# Context radius needed by a local mask solver

A local mask solver computes the image at a point from the mask cells within a distance $R$ of that point, the **context radius**. The cells farther away are unknown to it, and their contribution to the image is its error. For coherent imaging of independent random cells of area $A$ and transmission standard deviation $s$, with the unknown cells replaced by their mean, the root-mean-square (rms) field error is

$$
\sigma \simeq \sigma_0 = s\sqrt{\frac{A\,\mathrm{NA}}{\pi\lambda R}} . \tag{1}
$$

Here $\lambda$ is the wavelength, $\mathrm{NA}$ is the numerical aperture, and the field of a clear mask is 1. Equation (1) is the leading term for cells small against $\lambda/\mathrm{NA}$ and $R$ large against $\lambda/\mathrm{NA}$.

## Premises and conventions

**P1. Coordinates.** All lengths, including the cell size and $R$, are at wafer scale, and the mask is oriented like its image. The numerical aperture is that of the wafer side. The observation point is the origin.

**P2. Mask.** The mask is a thin screen that multiplies a scalar field by an amplitude transmission $t(\mathbf r)$, which may be complex. For a reflective mask, $t$ stands for the amplitude reflection factor. A clear region has $t=1$.

**P3. Optics.** One monochromatic plane wave illuminates the mask, and its undiffracted order passes through the centre of the pupil. The system is linear, shift invariant, in focus and free of aberrations. Its transfer function $P(\mathbf f)$ is 1 for spatial frequencies $|\mathbf f|\le f_c$ and 0 outside, where

$$
f_c=\frac{\mathrm{NA}}{\lambda},\qquad k=2\pi f_c .
$$

Thus $k$ is the angular cutoff frequency of the pupil. The intensity is the squared modulus of the image field $E$.

**P4. Statistics.** Square cells $C_j$ of side $a$, area $A=a^2$ and centre $\mathbf r_j$ tile the whole plane. The grid may have any offset from the origin. In cell $j$ the transmission is a constant $t_j$. The $t_j$ are independent random variables with a common mean $\mu$ and a common variance $s^2=\langle|t_j-\mu|^2\rangle$. Angle brackets denote the average over this ensemble of masks.

**P5. Solver.** The solver knows $\mu$ and the values $t_j$ of the *inner* cells, those with $|\mathbf r_j|\le R$. It ignores the random content of the *outer* cells, those with $|\mathbf r_j|>R$, by giving each of them the value $\mu$. The radius $R$ exceeds half the diagonal of a cell.

**P6. Scales.** The cells are small and the context is large: $a\ll\lambda/\mathrm{NA}\ll R$. This premise is first used in Step 6.

The Bessel functions of the first kind are written $J_n$. We use their recurrence relations in the forms

$$
J_n'(u)=J_{n-1}(u)-\frac{n}{u}J_n(u)=\frac{n}{u}J_n(u)-J_{n+1}(u). \tag{2}
$$

## Step 1. The amplitude point-spread function

By P3 the image field is the convolution of the mask with the inverse Fourier transform $h$ of the pupil:

$$
E(\mathbf r)=\int h(\mathbf r-\mathbf r')\,t(\mathbf r')\,d^2r',\qquad
h(\mathbf r)=\int P(\mathbf f)\,e^{2\pi i\,\mathbf f\cdot\mathbf r}\,d^2f .
$$

In polar coordinates the angular integral of the exponential is $2\pi J_0(2\pi f r)$. Substitute $\kappa=2\pi f$ and use $(uJ_1)'=uJ_0$, which is the first form of Eq. (2) with $n=1$:

$$
h(r)=\frac{1}{2\pi}\int_0^k J_0(\kappa r)\,\kappa\,d\kappa
=\frac{k^2}{2\pi}\,\frac{J_1(kr)}{kr}. \tag{3}
$$

The kernel is real and rotationally symmetric. A uniform mask has zero spatial frequency, and $P(0)=1$, so it is imaged with unchanged amplitude. This fixes the clear field at 1. Parseval's theorem gives the integral of the squared kernel as the area of the pupil:

$$
\int h^2\,d^2r=\int P^2\,d^2f=\pi f_c^2=\frac{k^2}{4\pi}. \tag{4}
$$

## Step 2. The error as a sum over cells

Split each transmission into its mean and a fluctuation, $t_j=\mu+\tau_j$. The mean forms a uniform mask and contributes $\mu$ to the field. Each fluctuation is constant over its cell, so it contributes $\tau_j$ times the integral of the kernel over that cell. Since $h$ is even, the field at the origin is

$$
E=\mu+\sum_j w_j\tau_j,\qquad w_j=\int_{C_j}h\,d^2r .
$$

The weights $w_j$ are real and dimensionless. By P5 the solver sets $\tau_j=0$ in the outer cells. Its field $E_{\mathrm{loc}}$ and its error $\delta E$ are therefore

$$
E_{\mathrm{loc}}=\mu+\sum_{\mathrm{inner}}w_j\tau_j,\qquad
\delta E=E-E_{\mathrm{loc}}=\sum_{\mathrm{outer}}w_j\tau_j .
$$

## Step 3. Mean and variance of the error

Every $\tau_j$ has zero mean, so $\langle\delta E\rangle=0$. For two different cells, independence gives $\langle\tau_j\tau_l^*\rangle=\langle\tau_j\rangle\langle\tau_l^*\rangle=0$. For one cell, $\langle|\tau_j|^2\rangle=s^2$. The cross terms thus drop out of the mean square:

$$
\sigma^2\equiv\langle|\delta E|^2\rangle
=\sum_{j,l\ \mathrm{outer}}w_jw_l\langle\tau_j\tau_l^*\rangle
=s^2\sum_{\mathrm{outer}}w_j^2 . \tag{5}
$$

The Cauchy–Schwarz inequality gives $w_j^2\le A\int_{C_j}h^2\,d^2r$. With Eq. (4), the sum of $w_j^2$ over all cells is then at most $A\pi f_c^2$. The infinite sums of Step 2 consequently converge in mean square, which justifies averaging them term by term. The distribution of the cell values enters Eq. (5) through $s$ alone, so a binary mask and a grey-level mask with the same $s$ have the same rms error.

No other estimate made from the inner cells has a smaller mean-square error. Let $\hat E$ be any function of the inner cells with finite mean square, and write $E-\hat E=\delta E+(E_{\mathrm{loc}}-\hat E)$. The first term has zero mean and is independent of the second, so their cross term averages to zero:

$$
\langle|E-\hat E|^2\rangle=\sigma^2+\langle|E_{\mathrm{loc}}-\hat E|^2\rangle\ \ge\ \sigma^2 . \tag{6}
$$

Filling the unknown region with the mean, as in P5, attains this minimum.

## Step 4. From the sum to an integral

Let $\bar h_j=w_j/A$ be the average of the kernel over cell $j$, and let

$$
D_j=\int_{C_j}(h-\bar h_j)^2\,d^2r
$$

measure its variation within the cell. Write $h=\bar h_j+(h-\bar h_j)$, square, and integrate over the cell. The cross term vanishes because $h-\bar h_j$ integrates to zero, which leaves $\int_{C_j}h^2\,d^2r=w_j^2/A+D_j$. Solving for $w_j^2$ and inserting it in Eq. (5) gives

$$
\sigma^2=s^2A\left[\int_\Omega h^2\,d^2r-\sum_{\mathrm{outer}}D_j\right], \tag{7}
$$

where $\Omega$ is the union of the outer cells. Two things separate this from an integral over the outside of a circle: the terms $D_j$ and the staircase boundary of $\Omega$. Both can be bounded.

**Variation within a cell.** Take local coordinates $0\le x,y\le a$ and expand $h-\bar h_j$ in the normalised functions proportional to $\cos(m\pi x/a)\cos(n\pi y/a)$, with coefficients $c_{mn}$. The constant term is absent, since the average has been subtracted. These functions are orthogonal, and so are their gradients. Hence

$$
D_j=\sum_{m,n}c_{mn}^2,\qquad
\int_{C_j}|\nabla h|^2\,d^2r=\frac{\pi^2}{a^2}\sum_{m,n}(m^2+n^2)\,c_{mn}^2 .
$$

Each term present has $m^2+n^2\ge1$. Comparing the two sums yields the Poincaré inequality for a square:

$$
0\le D_j\le\frac{a^2}{\pi^2}\int_{C_j}|\nabla h|^2\,d^2r .
$$

**Staircase boundary.** No point of a cell is farther than $d=a/\sqrt2$ from its centre. A point with $r>R+d$ therefore lies in an outer cell, and every point of an outer cell has $r>R-d$. So $\Omega$ contains the outside of the circle of radius $R+d$ and is contained in the outside of the circle of radius $R-d$.

Define the two tail integrals

$$
T(\rho)=\int_{r>\rho}h^2\,d^2r,\qquad
G(\rho)=\int_{r>\rho}|\nabla h|^2\,d^2r .
$$

Their integrands are non-negative, so enlarging the region cannot decrease either integral. For an upper bound on Eq. (7), drop the $D_j$ and enlarge $\Omega$. For a lower bound, shrink $\Omega$ in the first term, and apply the Poincaré inequality over the enlarged region in the second. The result is

$$
s^2A\left[T(R+d)-\frac{a^2}{\pi^2}\,G(R-d)\right]\ \le\ \sigma^2\ \le\ s^2A\,T(R-d). \tag{8}
$$

These bounds hold for every offset of the grid.

## Step 5. The tail integrals in closed form

Insert Eq. (3) into $T$, with $d^2r=2\pi r\,dr$ and $u=kr$:

$$
T(\rho)=\frac{k^2}{2\pi}\int_{k\rho}^\infty\frac{J_1^2(u)}{u}\,du .
$$

Equation (2) gives $J_0'=-J_1$ and $J_1'=J_0-J_1/u$. Therefore

$$
\frac{d}{du}\left(J_0^2+J_1^2\right)=-2J_0J_1+2J_1\left(J_0-\frac{J_1}{u}\right)=-\frac{2J_1^2}{u}.
$$

The integrand is thus a derivative. The Bessel functions vanish at infinity, so the lower limit supplies the whole integral:

$$
T(\rho)=\frac{k^2}{4\pi}\left[J_0^2(k\rho)+J_1^2(k\rho)\right]. \tag{9}
$$

At $\rho=0$ the bracket equals 1, and Eq. (9) reproduces Eq. (4). The bracket is therefore the fraction of $\int h^2\,d^2r$ that lies beyond the radius $\rho$.

For $G$, the second form of Eq. (2) gives $(J_1/u)'=-J_2/u$. The radial derivative of the kernel is then $dh/dr=-(k^3/2\pi)\,J_2(u)/u$, and

$$
G(\rho)=\frac{k^4}{2\pi}\int_{k\rho}^\infty\frac{J_2^2(u)}{u}\,du .
$$

With $J_1'=J_1/u-J_2$ and $J_2'=J_1-2J_2/u$ we find

$$
\frac{d}{du}\left(J_1^2+J_2^2\right)=\frac{2J_1^2}{u}-\frac{4J_2^2}{u}.
$$

Adding the derivative of $J_0^2+J_1^2$ cancels the first term on the right and leaves $-4J_2^2/u$. Integration gives

$$
G(\rho)=\frac{k^4}{8\pi}\left[J_0^2(k\rho)+2J_1^2(k\rho)+J_2^2(k\rho)\right]. \tag{10}
$$

## Step 6. Large radius and small cells

Put $v=kR$ and $\chi=v-\pi/4$. By P6, $v\gg1$, and the large-argument expansions of the Bessel functions apply:

$$
J_0(v)=\sqrt{\frac{2}{\pi v}}\left[\cos\chi+\frac{\sin\chi}{8v}+O(v^{-2})\right],
$$

$$
J_1(v)=\sqrt{\frac{2}{\pi v}}\left[\sin\chi+\frac{3\cos\chi}{8v}+O(v^{-2})\right].
$$

On squaring and adding, the leading terms combine to $\cos^2\chi+\sin^2\chi=1$. The cross terms add to $\sin\chi\cos\chi/v$, which equals $-\cos(2v)/(2v)$. Hence

$$
J_0^2(v)+J_1^2(v)=\frac{2}{\pi v}\left[1-\frac{\cos2v}{2v}+O(v^{-2})\right].
$$

In Eq. (9) the prefactor becomes $(k^2/4\pi)\cdot2/(\pi kR)=k/(2\pi^2R)$. With $k=2\pi\,\mathrm{NA}/\lambda$ this gives

$$
T(R)=\frac{\mathrm{NA}}{\pi\lambda R}\left[1-\frac{\cos2v}{2v}+O(v^{-2})\right]. \tag{11}
$$

Equation (2) also gives $J_2=2J_1/v-J_0$, so $J_2^2$ equals $J_0^2$ at leading order. The bracket in Eq. (10) then tends to twice the bracket in Eq. (9), and

$$
G(R)=k^2\,T(R)\left[1+O(v^{-1})\right].
$$

The gradient term in Eq. (8) therefore has the relative size $(ka/\pi)^2=(2a\,\mathrm{NA}/\lambda)^2$. Shifting the radius from $R$ to $R\pm d$ changes the factor $1/R$ by a relative amount of order $a/R$. Divide Eq. (8) by $\sigma_0^2=s^2A\,\mathrm{NA}/(\pi\lambda R)$ and collect the corrections that decay with radius in $\eta=a/R+1/(kR)$:

$$
1-\left(\frac{2a\,\mathrm{NA}}{\lambda}\right)^2+O(\eta)\ \le\ \frac{\sigma^2}{\sigma_0^2}\ \le\ 1+O(\eta). \tag{12}
$$

Under P6 both $a\,\mathrm{NA}/\lambda$ and $\eta$ are small, so both bounds approach 1. Taking the square root gives Eq. (1):

$$
\boxed{\ \sigma\simeq s\sqrt{\frac{A\,\mathrm{NA}}{\pi\lambda R}}\ }
$$

The bounds (8), evaluated with Eqs. (9) and (10), rest on P1 to P5. The boxed form needs P6 as well.

## Consequences

### Radius for a given tolerance

To keep the rms field error below a tolerance $\varepsilon$, solve $\sigma_0\le\varepsilon$ for the radius:

$$
R\ge R_\varepsilon=\frac{s^2A\,\mathrm{NA}}{\pi\lambda\,\varepsilon^2}. \tag{13}
$$

This applies when $R_\varepsilon$ itself satisfies P6. The number of inner cells is, to leading order, the area of the context disc divided by $A$:

$$
N_\varepsilon=\frac{\pi R_\varepsilon^2}{A}=\frac{s^4A\,\mathrm{NA}^2}{\pi\lambda^2\varepsilon^4}.
$$

Halving the tolerance takes four times the radius and sixteen times as many cells. The area $A$ is that of a statistically independent cell, as defined in P4. Subdividing each cell into finer pixels that share its value leaves the mask, and therefore the error, unchanged.

A solver may also treat a whole tile at once, knowing all cells whose centres lie within a distance $R$ of the tile. For any point in the tile, the unknown cells are then a subset of that point's outer cells. Every term of Eq. (5) is non-negative, so the upper bound in Eq. (8) holds throughout the tile.

### The mean must be kept

Suppose the solver drops the uniform part $\mu$ outside the circle $r=R$ in addition to the outer fluctuations. Its field then lacks the further amount

$$
b=\mu\int_{r>R}h\,d^2r=\mu\int_v^\infty J_1(u)\,du=\mu J_0(v),
$$

where the integral is taken over concentric rings and $J_0'=-J_1$ has been used. By Eq. (6), the mean-square error rises to $\sigma^2+|b|^2$. For large $v$, the bias $b$ oscillates in $R$ with period $\lambda/\mathrm{NA}$ under the envelope

$$
B=|\mu|\sqrt{\frac{2}{\pi v}}=\frac{|\mu|}{\pi}\sqrt{\frac{\lambda}{\mathrm{NA}\,R}},\qquad
\frac{B}{\sigma_0}=\frac{|\mu|}{s}\,\frac{\lambda}{\mathrm{NA}\sqrt{\pi A}}. \tag{14}
$$

The ratio does not depend on $R$. For small cells and $|\mu|$ comparable to $s$, the envelope of the bias exceeds the random error at every radius allowed by P6.

### Intensity error and edge displacement

The intensity error is

$$
\delta I=|E_{\mathrm{loc}}+\delta E|^2-|E_{\mathrm{loc}}|^2=2\,\mathrm{Re}\left(E_{\mathrm{loc}}^*\,\delta E\right)+|\delta E|^2 .
$$

Hold the inner cells fixed and average over the outer ones. The first term averages to zero, so the mean intensity error is $\sigma^2$. For real transmissions the fields are real, and to first order in $\delta E$ the rms intensity error is $2|E_{\mathrm{loc}}|\,\sigma$.

Keep the transmissions real and define a printed edge as the contour on which the field equals a positive threshold $E_{\mathrm{th}}$. Let the solver's contour pass through the origin, with a non-zero field slope $g$ along its normal. Restoring the outer fluctuations moves the contour along that normal by $\delta x$. To first order in $\delta E$, the threshold condition reads $g\,\delta x+\delta E=0$, so the rms displacement is $\sigma_x=\sigma/|g|$.

A reference slope follows from a straight boundary between an opaque and a clear half-plane. The derivative of that mask is a line delta function, whose spectrum is uniform along the frequency axis normal to the boundary. The slope of its image is $\int_{-f_c}^{f_c}e^{2\pi ifx}\,df$, which equals $2f_c$ at the boundary. Assuming this slope for the solver's edge gives

$$
\sigma_x\simeq\frac{\sigma_0}{2f_c}=\frac{s}{2}\sqrt{\frac{A\,\lambda}{\pi\,\mathrm{NA}\,R}}. \tag{15}
$$

## Numerical illustration: EUV at NA 0.33

Take a wavelength of 13.5 nm, a numerical aperture of 0.33, cells of side 5 nm at wafer scale and a context radius of 300 nm. As an assumed model mask, let each cell be clear ($t_j=1$) with an assumed probability $p$ = 0.5 and opaque ($t_j=0$) otherwise. Then $\mu=p$ = 0.50 and $s=\sqrt{p(1-p)}$ = 0.50. 

| Quantity | Value |
|---|---|
| Optical length $\lambda/\mathrm{NA}$ | 40.9 nm |
| Cell area $A$ | 25 nm² |
| Cell side in optical lengths, $a\,\mathrm{NA}/\lambda$ | 0.122 |
| Radius in optical lengths, $R\,\mathrm{NA}/\lambda$ | 7.33 |
| Bessel argument $v=kR$ | 46.1 |
| Fraction of $\int h^2\,d^2r$ beyond $R$, from Eq. (9) | 1.39 % |
| Cell-size term $(2a\,\mathrm{NA}/\lambda)^2$ in Eq. (12) | 0.0598 |
| Number of inner cells, $\pi R^2/A$ | 1.13 × 10⁴ |

Equation (1) gives an rms field error of **$\sigma_0$ = 0.0127**, or 1.27 % of the clear field. The bounds (8), which do not use P6, place $\sigma$ between 0.0122 and 0.0129. The rms error of the discrete model is thus at most 3.9 % below and at most 1.1 % above the value from Eq. (1).

The context radius $R$ is varied in the plot, which compares $\sigma_0$ with the bounds (8) at fixed $\lambda$ = 13.5 nm, $\mathrm{NA}$ = 0.33, $a$ = 5 nm and $s$ = 0.50. Where $R$ is comparable to $\lambda/\mathrm{NA}$ = 40.9 nm, the bounds lie well apart and fall in steps that follow the rings of the kernel. At larger radii they close in on the $R^{-1/2}$ line of Eq. (1), with the lower bound staying slightly below it because of the cell-size term in Eq. (12).

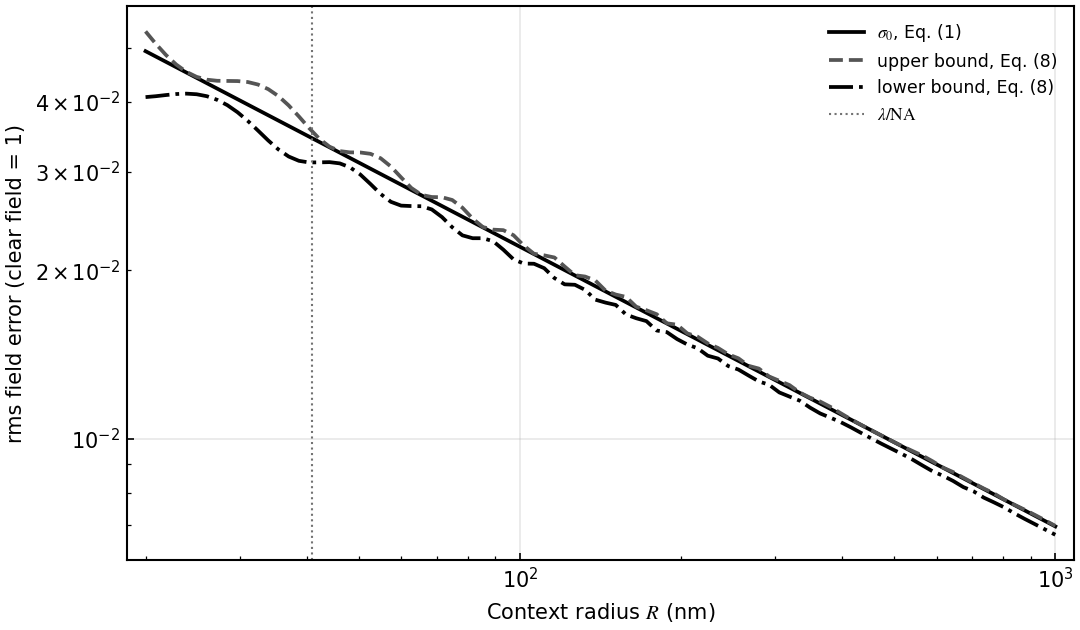

At an edge with an assumed threshold field of 0.5, the first-order rms intensity error is 0.0127 of the clear intensity, or 5.1 % of the threshold intensity. With the assumed slope $2f_c$ of a half-plane edge, Eq. (15) gives an rms edge displacement of 0.26 nm.

Dropping the mean outside the circle would add a bias of 0.0154 at this radius. The envelope of that bias, from Eq. (14), is 0.0588, which is 4.6 times the random error.

A field tolerance of $\varepsilon$ = 0.01 lies below the lower bound on $\sigma$. By Eq. (6), no estimate made from the cells within 300 nm can meet it. Equation (13) puts the radius needed for this tolerance at 486 nm, a context of about 3.0 × 10⁴ cells.